You need a semiconductor in which one number, $\mu=(4\gamma_2+6\gamma_3)/(5\gamma_1)$, is enough to estimate how far heavy–light hole coupling deepens an acceptor level. The Luttinger parameters $\gamma_1,\gamma_2,\gamma_3$ set the hole masses. Arcs mark the percentage gain over hydrogen-like binding at $\gamma_2=\gamma_3=0$, calculated to second order without the split-off band.

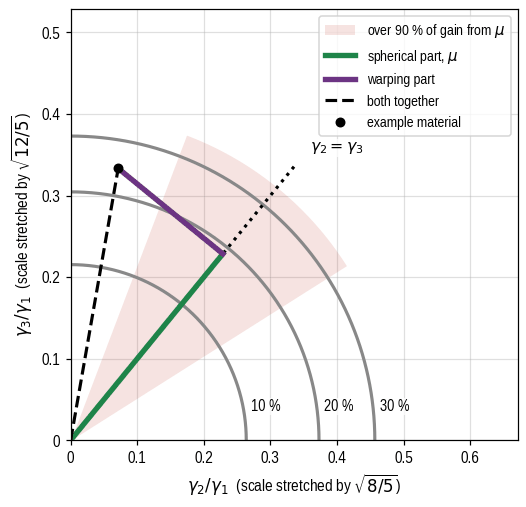

1. **The arcs are circles about the origin.** On these stretched scales, the second-order gain is proportional to squared distance.

2. **Purple meets green at a right angle.** By Pythagoras, their squared lengths add, and so do their gains. Warping, the cubic direction dependence of the bands, therefore adds binding.

3. **The black point, with roughly silicon-like values, lies outside the wedge.** Green ends near 19 %, the dashed line near 25 %. Using $\mu$ alone misses $6/25$, about a quarter of the gain. Reject this material for the purpose.

4. **Along green, $\gamma_2=\gamma_3$ and warping vanishes.** For a 10 % gain, choose the point where green crosses the first arc. Read either ratio there and double it: $\mu\approx0.33$. Don't go further out: at $\mu=0.3$ the second-order gain is already 9 % below the full spherical-model gain, and the shortfall grows with $\mu$.